# Boxcar readout with spin relaxation: limits and scaling

## 1. Model and conventions

A silicon MOS double dot holds two electrons and is read by a charge sensor. The premises are:

- The even-parity state (parallel spins) is blockaded and holds the sensor at level $\Delta$. The odd-parity state transfers its charge at the start of the window and gives level $0$.
- The blockade lifts at a random time $\tau$ with density $e^{-\tau/T_1}/T_1$. The sensor then drops to $0$ and stays there. $T_1$ is the blockade lifetime.
- The sensor responds instantly and adds Gaussian white noise, $\langle\xi(t')\xi(t'')\rangle=S\,\delta(t'-t'')$, the same for both states. $S$ is the two-sided spectral density.
- The boxcar output $y$ is the signal averaged over a window $t$ and divided by $\Delta$. The result is called even if $y>\theta$.
- Both states have prior probability $1/2$. The threshold is $\theta=1/2$ unless stated otherwise.

Integrating the noise correlation twice over the window gives the variance of $y$:

$$s^2=\frac{S}{\Delta^2t}=\frac{t_m}{t},\qquad t_m\equiv\frac{S}{\Delta^2}.$$

The squared separation-to-noise ratio is $1/s^2=t/t_m$, which equals 1 at $t=t_m$.

Notation: $\phi(z)=e^{-z^2/2}/\sqrt{2\pi}$ and $Q(z)=\tfrac12\operatorname{erfc}(z/\sqrt2)$. For large $z$,

$$\operatorname{erfc}z=\frac{e^{-z^2}}{z\sqrt\pi}\left(1-\frac{1}{2z^2}+\dots\right).\tag{1}$$

## 2. Dimensional analysis

The four quantities $\Delta$, $S$, $T_1$, $t$ contain two dimensions, signal and time. By the Buckingham theorem the mean error $\varepsilon$ at fixed $\theta$ depends on two groups. Take

$$x=\frac{t}{8t_m},\qquad R=\frac{T_1}{t_m}=\frac1\lambda .$$

The window in units of the lifetime is then $r=t/T_1=8\lambda x$, and $rs^2=\lambda$.

Consequences:

- $\Delta$ and $S$ enter through $t_m$. Doubling $\Delta$ is equivalent to dividing $S$ by 4.
- The optimal window has the form $t_{\rm opt}=t_m\,F(R)$, and the minimum error is a function of $R$.
- Multiplying $t_m$ and $T_1$ by the same factor rescales $t_{\rm opt}$ and leaves the minimum error unchanged.

## 3. Error for any window

A decay at $\tau=ut$, with $0<u<1$, gives a mean output $u$. The two conditional errors are

$$P_{\rm odd}=Q\!\left(\frac\theta s\right),\qquad P_{\rm even}=e^{-r}Q\!\left(\frac{1-\theta}{s}\right)+\int_0^1 re^{-ru}\,Q\!\left(\frac{u-\theta}{s}\right)du .$$

Integrate by parts. The boundary term at $u=1$ cancels the first term of $P_{\rm even}$. The one at $u=0$ is $Q(-\theta/s)=1-P_{\rm odd}$. The mean of the two errors is therefore

$$\varepsilon=\frac{1-V}{2},\qquad V=\int_0^1e^{-ru}\,g(u-\theta)\,du,\qquad g(v)=2\sqrt{\frac x\pi}\;e^{-4xv^2}.\tag{2}$$

$V$ is the visibility, and $g$ is the normal density of variance $s^2=1/(8x)$. Completing the square moves the centre of the Gaussian from $\theta$ to $\theta-\lambda$:

$$V=\tfrac12e^{-r(\theta-\lambda/2)}\left\{\operatorname{erf}\!\left[2\sqrt x\,(1-\theta+\lambda)\right]+\operatorname{erf}\!\left[2\sqrt x\,(\theta-\lambda)\right]\right\}.$$

At the midpoint threshold,

$$V=\tfrac12e^{-4\lambda(1-\lambda)x}\left\{\operatorname{erf}\!\left[\sqrt x\,(1+2\lambda)\right]+\operatorname{erf}\!\left[\sqrt x\,(1-2\lambda)\right]\right\}.\tag{3}$$

## 4. Limits in the window length

**Short window: $x\ll1$ and $r\ll1$.** Expand both exponentials in (2). Over the unit interval, $u$ averages to $1/2$ and $(u-\tfrac12)^2$ to $1/12$, so

$$\varepsilon=\frac12-\sqrt{\frac x\pi}\left(1-\frac x3-\frac r2+\dots\right).$$

The error falls from $1/2$ as $\sqrt t$. Relaxation first appears at order $t^{3/2}$.

**Window short against the lifetime: $r\ll1$, any $x$.** On $0\le u\le1$,

$$1-ru\;\le\;e^{-ru}\;\le\;1-ru+\tfrac12r^2u .$$

By symmetry about the midpoint, $\int_0^1g\,du=\operatorname{erf}\sqrt x$ and $\int_0^1ug\,du=\tfrac12\operatorname{erf}\sqrt x$. Hence

$$\varepsilon=\tfrac12\operatorname{erfc}\sqrt x+\frac r4\operatorname{erf}\sqrt x-\rho,\qquad 0\le\rho\le\frac{r^2}{8}.\tag{4}$$

Replace $\operatorname{erf}\sqrt x$ by 1 and drop $\rho$ to define

$$\varepsilon_0=\frac12\operatorname{erfc}\sqrt{\frac{t}{8t_m}}+\frac{t}{4T_1}=\tfrac12\operatorname{erfc}\sqrt x+2\lambda x .\tag{5}$$

The dropped terms sum to at most $\tfrac r4\operatorname{erfc}\sqrt x+r^2/8=\tfrac r2\varepsilon_0$, so

$$\left(1-\frac r2\right)\varepsilon_0\le\varepsilon\le\varepsilon_0 .\tag{6}$$

The first term of (5) is the noise error. The second is the relaxation error: the even state has prior $1/2$, and its mean output ends below the threshold if it decays in the first half of the window, which has probability $r/2$ to first order.

**Long window: $x(1-2\lambda)^2\gg1$.** Insert (1) into (3), with $\Theta$ the unit step:

$$V\simeq\Theta(1-2\lambda)\,e^{-r(1-\lambda)/2}-\frac{e^{-x}}{2\sqrt{\pi x}}\left(\frac1{1-2\lambda}+\frac{e^{-r}}{1+2\lambda}\right).$$

For $R>2$ the visibility decays with time constant $2T_1/(1-\lambda)$. For $R<2$ the centre $\tfrac12-\lambda$ lies outside the integration range, and the decay goes as $e^{-t/8t_m}/\sqrt t$.

$V$ is positive and vanishes at both ends of the range of $t$. The error therefore has a minimum at a finite window.

## 5. Optimum for a long lifetime, $R\gg1$

### Position

The slope of (5),

$$\frac{d\varepsilon_0}{dx}=-\frac{e^{-x}}{2\sqrt{\pi x}}+2\lambda ,$$

rises monotonically from $-\infty$ to $2\lambda$. Its single zero $x_0$ obeys

$$\sqrt{x_0}\,e^{x_0}=\frac{R}{4\sqrt\pi}.\tag{7}$$

Square and double this equation. With $W$ the principal Lambert function, defined by $We^W=z$,

$$t_0=8t_mx_0=4t_m\,W\!\left(\frac{R^2}{8\pi}\right).\tag{8}$$

The logarithm of (7) is $x_0+\tfrac12\ln x_0=L$, where $L=\ln[R/(4\sqrt\pi)]$. Iterating for $L\gg1$ gives

$$x_0=L-\tfrac12\ln L+\frac{\ln L}{4L}+\dots\tag{9}$$

To leading logarithmic order,

$$\boxed{\,t_{\rm opt}\simeq8t_m\ln\frac{T_1}{t_m}\,}\tag{10}$$

The premise $r\ll1$ is met, since $r=8x_0/R\to0$ as $R\to\infty$. By (9), the estimate (10) is too long by about $8t_m[\ln(4\sqrt\pi)+\tfrac12\ln L]$. Its relative error vanishes as $\ln L/L$.

The difference between $t_0$ and the minimum of the full error follows from (3). Terms odd in $\lambda$ cancel between the two error functions, and near $x_0$ one has $e^{-x}=O(\lambda\sqrt x)$. Thus

$$\ln V=-4\lambda(1-\lambda)x+\ln\operatorname{erf}\sqrt x+O(\lambda^3x^2).$$

This is stationary where $e^{-x}/\sqrt{\pi x}=4\lambda(1-\lambda)\operatorname{erf}\sqrt x$. Linearising about (7),

$$x_{\rm opt}-x_0\simeq\frac{\lambda+\operatorname{erfc}\sqrt{x_0}}{1+1/(2x_0)}.\tag{11}$$

By (1) and (7), $\operatorname{erfc}\sqrt{x_0}\simeq4\lambda$, so the shift tends to $5\lambda$. The corrections to (10) are logarithmic, while the correction to (8) is of order $1/R$.

### Depth

Insert (1) and (7) into (5):

$$\varepsilon_0(x_0)=2\lambda\left(x_0+1-\frac1{2x_0}+\dots\right).\tag{12}$$

The leading behaviour is $2(t_m/T_1)\ln(T_1/t_m)$. Relaxation contributes $2\lambda x_0$ and noise about $2\lambda$, so relaxation dominates the minimum by a factor of about $x_0$.

### Crossover between noise and relaxation

The two terms of (5) are equal at $x_c$. By (1), $x_c^{3/2}e^{x_c}\simeq R/(4\sqrt\pi)$. Comparison with (7) gives

$$x_0-x_c\simeq\tfrac32\ln x_c-\tfrac12\ln x_0\simeq\ln x_0 .$$

The optimum, where the slopes balance, lies about $8t_m\ln x_0$ beyond the point where the terms are equal.

### Width

Put $x=x_0+\delta$ with $|\delta|\ll x_0$. The noise term scales as $e^{-\delta}$, so

$$\varepsilon_0(x_0+\delta)-\varepsilon_0(x_0)\simeq2\lambda\left(e^{-\delta}-1+\delta\right).$$

The well has a width of order $8t_m$, independent of $T_1$. The penalty is exponential for a short window and linear for a long one.

### Local exponents

Differentiating the logarithm of (7) gives

$$\frac{\partial\ln t_0}{\partial\ln T_1}=\frac1{x_0+\frac12},\qquad\frac{\partial\ln t_0}{\partial\ln t_m}=1-\frac1{x_0+\frac12}.$$

They sum to 1, as Section 2 requires. Since $\varepsilon_0$ is stationary in $x$, the minimum changes with $\lambda$ through the explicit term $2\lambda x$:

$$\frac{d\ln\varepsilon_0(x_0)}{d\ln R}=-\frac{2\lambda x_0}{\varepsilon_0(x_0)}\simeq-\frac{x_0}{x_0+1}.$$

## 6. Optimum for a short lifetime, $R\ll1$

At fixed $r$, $x=rR/8$ is small. Expand the Gaussian in (2) and keep the factor $e^{-ru}$:

$$V=\sqrt{\frac R{2\pi}}\left[f(r)-R\,k(r)+O(R^2)\right],$$

$$f(r)=\frac{1-e^{-r}}{\sqrt r},\qquad k(r)=\frac{r^{3/2}}2\int_0^1\left(u-\tfrac12\right)^2e^{-ru}\,du .$$

The term in $f$ bounds $V$ from above at every $r$. It peaks at the positive root of $e^{r}=1+2r$, which is $r_*$ = 1.256. Linearising $f'=Rk'$ about $r_*$,

$$t_{\rm opt}\simeq T_1\,(r_*-c_1R),\qquad\varepsilon_{\min}\simeq\tfrac12-\tfrac12v_0\sqrt R\,(1-c_2R).$$

The constants, evaluated at $r_*$, are $c_1=-k'/f''$ = 0.200, $v_0=f/\sqrt{2\pi}$ = 0.255 and $c_2=k/f$ = 0.0550. At leading order the lifetime sets the window, and $t_m$ drops out of it.

**Crossover in $R$.** The small-$R$ expansion needs $x\ll1$, and its leading optimum reaches $x=1$ at $R=8/r_*$ = 6.37. The large-$R$ expansion needs $L\gg1$, and $L$ vanishes at $R=4\sqrt\pi$ = 7.09. Both criteria put the crossover at a lifetime between $6t_m$ and $8t_m$.

At $R=1$, (3) reduces to $V=\tfrac12[\operatorname{erf}(3\sqrt x)-\operatorname{erf}\sqrt x]$. Its maximum obeys $3e^{-9x}=e^{-x}$, so $t_{\rm opt}=T_1\ln3$.

In the table, $t_{\rm opt}$ and $\varepsilon_{\min}$ come from solving $\partial V/\partial x=0$ numerically with (3), and $t_0$ comes from (8).

| $R$ | $t_{\rm opt}/T_1$ | $t_{\rm opt}/t_m$ | $t_0/t_m$ | $\varepsilon_{\min}$ |
|---|---|---|---|---|
| 0.1 | 1.24 | 0.124 | 0.00159 | 0.460 |
| 1 | 1.10 | 1.10 | 0.153 | 0.379 |
| 10 | 0.626 | 6.26 | 4.80 | 0.208 |
| 100 | 0.182 | 18.2 | 17.9 | 0.0582 |
| 1 × 10⁴ | 0.00506 | 50.6 | 50.6 | 0.00145 |
| 1 × 10⁶ | 8.54 × 10⁻⁵ | 85.4 | 85.4 | 2.33 × 10⁻⁵ |

For small $R$, $W(z)\simeq z$ turns (8) into $t_0\simeq T_1R/(2\pi)$, far below $r_*T_1$. The reason is in (4): at small $x$ the relaxation term carries the factor $\operatorname{erf}\sqrt x$, which (5) replaces by 1.

The optimal window leaves its plateau at $r_*T_1$ and bends down onto the Lambert form as $R$ passes the crossover near $4\sqrt\pi$ = 7.09. The plot shows $t_{\rm opt}/T_1$ from (3) and $t_0/T_1$ from (8) against $R$, both at $\theta=1/2$. The Lambert form is too short by 23 % at $R$ = 10 but by only 2 % at $R$ = 100.

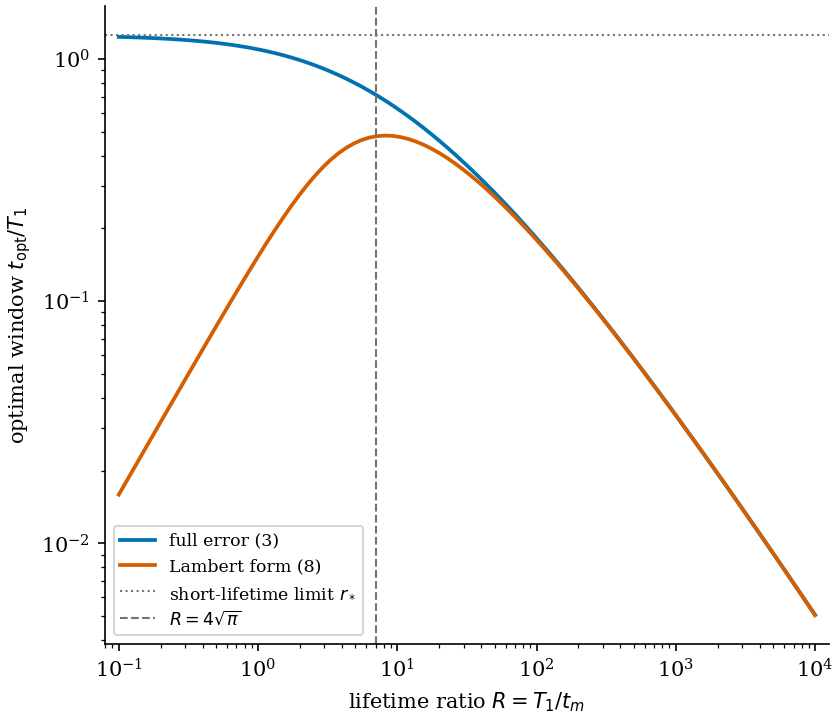

## 7. Freeing the threshold, $R\gg1$

Let $a=\theta/s$ and $b=(1-\theta)/s$, so that $t=t_m(a+b)^2$. Expand (2) to first order in $r$ and drop products of $r$ with Gaussian tails:

$$\varepsilon\simeq\tfrac12\left[Q(a)+Q(b)+\lambda\,a(a+b)\right].$$

This is stationary for

$$\phi(a)=\lambda(2a+b),\qquad\phi(b)=\lambda a .$$

The midpoint optimum (7) reads $\phi(a_0)=2\lambda a_0$, with $a_0^2=2x_0$. For $x_0\gg1$, set $a\simeq b\simeq a_0$ on the right-hand sides. Then

$$a^2\simeq a_0^2-2\ln\tfrac32,\qquad b^2\simeq a_0^2+2\ln2 ,$$

and therefore

$$\theta\simeq\frac12-\frac{\ln3}{8x_0},\qquad x\simeq x_0+\tfrac12\ln\tfrac43 .$$

With $Q(z)\simeq\phi(z)/z$, the tails are $3\lambda$ and $\lambda$, against $2\lambda$ each at the midpoint. Their sum is unchanged. The product $a(a+b)$ falls by $\ln(27/16)$, so the error falls by

$$\frac\lambda2\ln\frac{27}{16}.$$

Relative to (12) this gain is of order $1/x_0$. The leading law (10) is unchanged.

## 8. Numbers for the parity readout

The blockade lifetime is given as $T_1$ = 100 ms. Take an assumed sensor with $t_m$ = 0.01 ms. The results below belong to this model. They have $R$ = 1 × 10⁴ and $L$ = 7.25.

Each estimate of the window is listed with the error that (2) and (3) give for it.

| Estimate of $x$ | $x$ | $t$ (ms) | $\varepsilon$ |
|---|---|---|---|
| $\ln R$ | 9.210 | 0.7368 | 0.001847 |
| $L$ | 7.252 | 0.5801 | 0.001518 |
| $L-\tfrac12\ln L$ | 6.261 | 0.5009 | 0.001451 |
| Lambert form (8) | 6.329 | 0.5063 | 0.001451 |

- **Validity.** At $t_0$, $r$ = 0.00506. By (6), the error lies within 0.25 % of $\varepsilon_0$ = 0.001453. The shift (11) is 4.4 × 10⁻⁴ in $x$.
- **Leading logarithm.** The window (10) is 46 % longer than $t_0$ and raises the error by 27 %.
- **Error budget.** At $t_0$, relaxation contributes 0.00127 and noise 1.87 × 10⁻⁴. The two terms are equal at the shorter window of 0.385 ms.
- **Mistiming.** Halving $t_0$ multiplies the error by 4.52. Doubling it multiplies the error by 1.74.
- **Exponents.** Locally, $t_0$ scales with $T_1$ to the power 0.15 and with $t_m$ to the power 0.85. The minimum error scales with $1/R$ to the power 0.87.
- **Threshold.** The asymptotic forms of Section 7 give $\theta$ = 0.478 and an error lower by 1.8 %.

**Sensor needed for a target error.** Eliminating $\lambda$ between (5) and (7) gives the optimum in parametric form:

$$\varepsilon_0(x_0)=\tfrac12\operatorname{erfc}\sqrt{x_0}+\tfrac12\sqrt{\frac{x_0}{\pi}}\;e^{-x_0},\qquad\frac{t_m}{T_1}=\frac{e^{-x_0}}{4\sqrt{\pi x_0}} .$$

A target of 1 × 10⁻⁴ gives $x_0$ = 9.15. By (6) it is met with $t_m$ = 495 ns and a window of 0.0362 ms. At fixed noise density $S$, this takes a level separation 4.50 times that of the assumed sensor.